Dear Marta,

Three cuts on one track are desired with their centres at a₁ = 0 nm, a₂ = 30 nm and a₃ = 70 nm, while neighbouring centres must stay at least g = 50 nm apart. The desired gaps are 30 nm and 40 nm, so both violate the spacing. Let the placed centres x₁, x₂, x₃ minimise the sum of squared displacements

C = Σ (xᵢ − aᵢ)², subject to xᵢ₊₁ − xᵢ ≥ g.

The premises are that the cuts keep their order, carry equal weight, may sit at any real coordinate and meet no other obstacle on the track. Cuts are numbered from the left, starting at 1, and a positive displacement points right.

The question: if one target, the minimum spacing or the number of cuts is changed, which way does each cut move, and how far?

THE RESULT WE NEED

Subtract the tightest permitted ladder of positions from everything: yᵢ = xᵢ − i g and bᵢ = aᵢ − i g. Then xᵢ − aᵢ = yᵢ − bᵢ, and the spacing rule becomes y₁ ≤ y₂ ≤ … ≤ yₙ. We seek the nondecreasing sequence closest to b in least squares, which is isotonic regression. Write A(j,k) for the mean of b from index j to index k. The solution is

xᵢ = i g + max over j ≤ i of [ min over k ≥ i of A(j,k) ].

Proof. C is strictly convex and grows without bound at large displacements, and the permitted set is closed and convex, so there is one minimiser. Take a cut i and the longest run p…q containing i on which y has one common value v. In x, this run is a block of cuts at spacing g.

First, lower y from p to any k ≥ p by a small equal amount. This is permitted, because yₚ₋₁ is either absent or strictly below v. The cost cannot fall to first order, so the sum of b over p…k is at least the sum of y there. Each of those y is at least v, hence A(p,k) ≥ v for every k ≥ p. The choice j = p therefore gives an inner minimum of at least v.

Second, raise y from any j ≤ q up to q by a small equal amount. This is permitted for the mirrored reason, and it gives A(j,q) ≤ v for every j ≤ q. For each j ≤ i the inner minimum is thus at most v. The two bounds together make the max-min equal to v. They also give v = A(p,q): a block sits at the mean of its own b values.

Two consequences do the work below.

Sharing rule: if one target in a block of m cuts moves by δ and the block stays intact, all m cuts move by δ/m.

Separation rule: if a left group and a right group, each optimised alone, already respect the spacing between them, their union is optimal. Its cost is the sum of two costs that are each at their minimum.

THE STARTING POINT

Here b = (−50, −70, −80) nm, with mean M = A(1,3) = -66.67 nm. The formula gives y₁ = min[b₁, A(1,2), M] and y₃ = max[b₃, A(2,3), M]. All three cuts form one block when y₁ = y₃ = M, which reduces to the test

b₃ ≤ M ≤ b₁,

since M ≤ A(1,2) is equivalent to b₃ ≤ M, and A(2,3) ≤ M to M ≤ b₁. The test is passed, so

x = (-16.67, 33.33, 83.33) nm,

with displacements of -16.67, 3.33 and 13.33 nm and a cost C = 466.7 nm².

CHANGE 1: THE MIDDLE TARGET MOVES RIGHT BY 6 nm

Reasoning. The middle cut shares a block with both neighbours, so the sharing rule applies as long as the block stays intact. All three cuts should move right, each by a third of the change.

Calculation. Every cut moves by δ/3 = 2.00 nm, giving x = (-14.67, 35.33, 85.33) nm. The target has moved farther than the cut, and the displacement of the middle cut changes sign, from 3.33 to -0.67 nm.

The block survives for every middle target between the two outer ones. As a₂ runs from a₁ to a₃, M runs from -76.67 to -53.33 nm, which lies within the interval from b₃ to b₁. The slope of 1/3 therefore holds over that whole range.

CHANGE 2: THE THIRD TARGET MOVES RIGHT

Reasoning. A small move again shifts the whole block right by a third of the change. The third cut stands to the right of its target, and the target gains on it. Once the target catches up, the third cut has no reason to stay in the block: it leaves with its target, and the other two stop responding.

Calculation. The test b₃ + δ ≤ M + δ/3 gives the release point

δ* = (3/2)(M − b₃) = (3/2)(x₃ − a₃) = 20.00 nm.

The other half of the test, M + δ/3 ≤ b₁, would fail later, at 50.00 nm.

For δ = 12 nm, below release, each cut moves by 4.00 nm, and x = (-12.67, 37.33, 87.33) nm.

For δ = 35 nm, above release, the separation rule applies. The first two cuts alone form a block centred on the mean of their targets, at (a₁ + a₂)/2 ∓ g/2, and the third sits on its target. So x = (-10.00, 40.00, 105.00) nm. Relative to the starting point, the first two have moved by 6.67 nm, which is δ*/3, and the third by 21.67 nm.

The third cut thus responds with slope 1/3 before release and slope 1 after it. The other two respond with slope 1/3 and then 0.

The plot below shows how far each cut moves from its starting position as the third target shifts right by δ, with the first two targets held at 0 and 30 nm and the minimum spacing at g = 50 nm. All three cuts move together up to δ* = 20.00 nm; beyond it the third cut follows its target while the other two stay put.

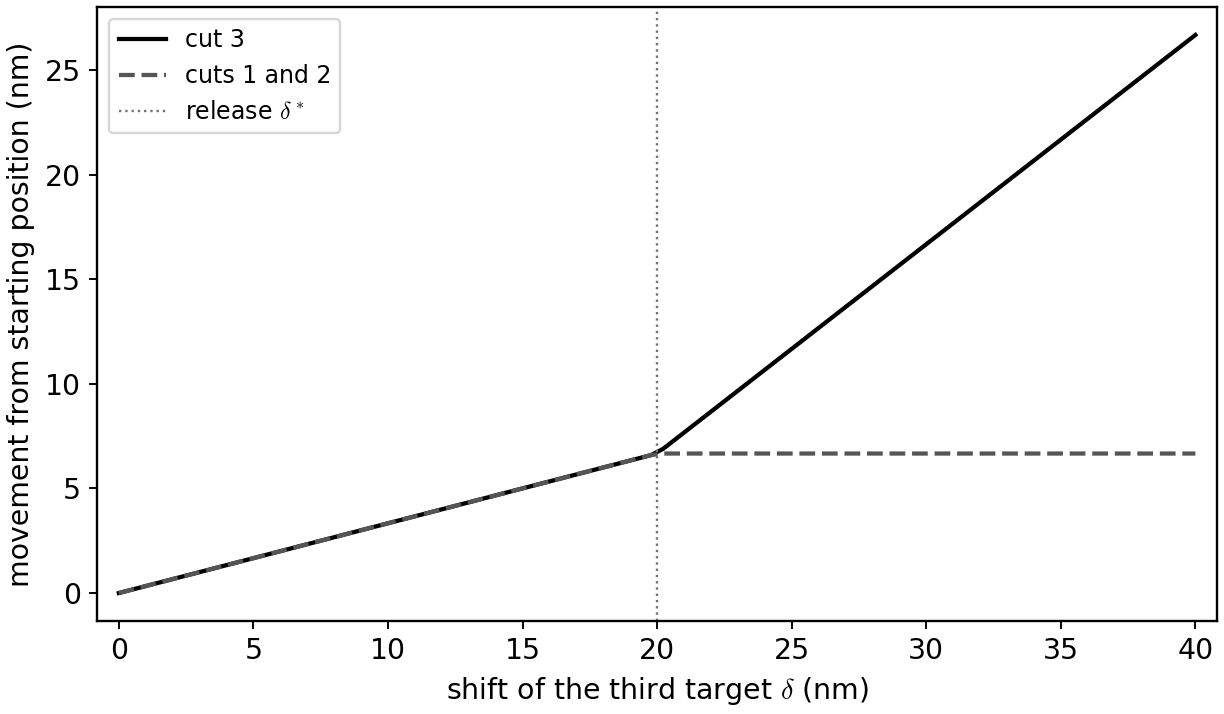

CHANGE 3: THE MINIMUM SPACING IS REDUCED

Reasoning. A smaller g lets the block contract. Its centre is tied to the mean of the targets, which does not contain g. The outer cuts should move inward by the full reduction while the middle one stays put.

Calculation. With m = (a₁ + a₂ + a₃)/3 = 33.33 nm, the block solution is x = (m − g, m, m + g). Lowering g to 45 nm gives x = (-11.67, 33.33, 78.33) nm. If dᵢ = xᵢ − aᵢ are the displacements before the change and Δ is the change in g, then d₁ becomes d₁ − Δ and d₃ becomes d₃ + Δ, so

ΔC = 2Δ(d₃ − d₁) + 2Δ².

With Δ = −5 nm this is -250.0 nm², and C falls to 216.7 nm².

How long does the middle cut stay put? In terms of g, the block test reads g ≥ a₃ − m and g ≥ m − a₁. As g falls, the first condition fails first, at

g* = a₃ − m = 36.67 nm.

This lies below the desired gap a₃ − a₂ = 40 nm. For g between these two values the third cut is still displaced, although its desired distance from the second is sufficient: the first cut pushes the second, and the second pushes the third.

At g = 35 nm the third cut is free and the first two form a pair, so x = (-2.50, 32.50, 70.00) nm. The middle cut has now moved left by 0.83 nm from its starting position, because its block is centred on two targets instead of three.

CHANGE 4: A FOURTH CUT IS ADDED AT 130 nm

Reasoning. The desired gap between the third and fourth cuts is 60 nm, more than g, so the targets alone suggest no response. But the third cut does not sit on its target. It has been pushed right, and the fourth target is too close to where it now stands. The old block should be pushed left and the new cut right, with the larger displacement on the single cut.

Calculation. The shortfall is e = x₃ + g − a₄ = 3.33 nm, and b₄ = a₄ − 4g = −70 nm. The means A(1,k) for k = 1 to 4 are -50.00, -60.00, -66.67 and -67.50 nm, and their minimum is y₁ = A(1,4). The means A(j,4) for j = 4 down to 1 are -70.00, -75.00, -73.33 and -67.50 nm, and their maximum is y₄ = A(1,4). Since y₁ = y₄, all four cuts form one block. Its level is

A(1,4) = (3M + b₄)/4 = M − e/4,

because M − b₄ = e. The three old cuts move left by e/4 = 0.83 nm, and the new one stands 3e/4 = 2.50 nm to the right of its target:

x = (-17.50, 32.50, 82.50, 132.50) nm.

Had the fourth target been at x₃ + g = 133.33 nm or beyond, the separation rule would give no response at all.

A CHECK BY ANOTHER ROUTE

For three cuts, hold the middle one at t. The permitted first position nearest its target is min(a₁, t − g), and the permitted third position nearest its target is max(a₃, t + g). What remains is a function of one variable,

F(t) = [min(a₁, t − g) − a₁]² + (t − a₂)² + [max(a₃, t + g) − a₃]².

Its minimiser must equal x₂, without any use of blocks or the max-min formula. Numerical minimisation gives, in nm:

Starting point: t = 33.3
Middle target moved by 6 nm: t = 35.3
Third target moved by 12 nm: t = 37.3
Third target moved by 35 nm: t = 40.0
Spacing 45 nm: t = 33.3
Spacing 35 nm: t = 32.5

These are the middle positions found above. To predict a response, first find which cuts share a block, then divide the change of a target by the number of cuts in it, and check whether the change has released a cut or captured a new one.